In a model crystal at absolute zero, each cell has an atom that can shift left or right. If all shift together, they feel a double well of depth $D$, with oscillation energy $\hbar\omega$ at each minimum. Let neighbours shift by an average $m$: they pull with force $Jm$, and the cell responds by $\chi_0Jm$. The shift sustains itself once $J\chi_0$ reaches 1.

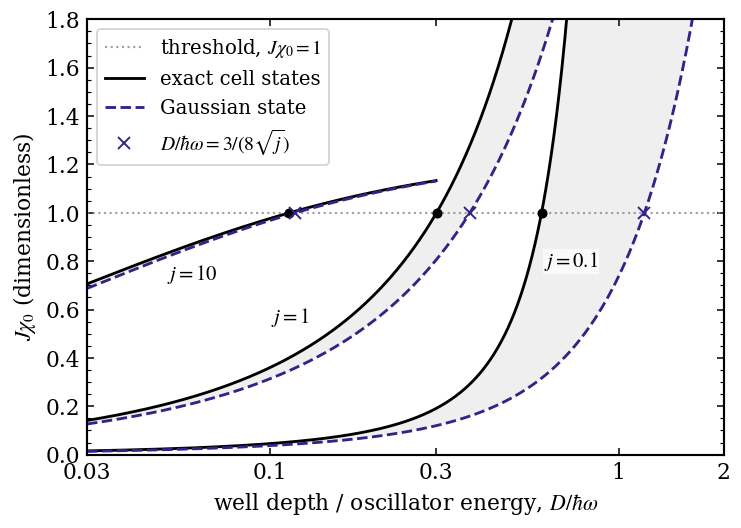

Follow each solid curve to its black dot, the least depth that gives order when each cell feels only its neighbours' average.

Now hold the neighbours centred. They pull the atom back with stiffness $J$, while the central hump pushes it out with stiffness $A$. Their balance is set by $j=2J/A$.

At $j=10$ the pull wins easily. The atom sits in a single well, its quantum spread is nearly a Gaussian bell, and solid and dashed curves almost merge.

As $j$ falls, the well's floor flattens, then grows a hump. A slight force now reshapes the true state, moving weight across the well. A bell can only slide; it responds too little, so the dashed curve rises too late.

The crosses mark the bell's simple formula, $D/\hbar\omega=3/(8\sqrt j)$. From $j=10$ upwards it is within about 4% of the dot; at $j=1$ it is a quarter too high. For $j=0.1$, divide cross by dot: that factor rules the formula out.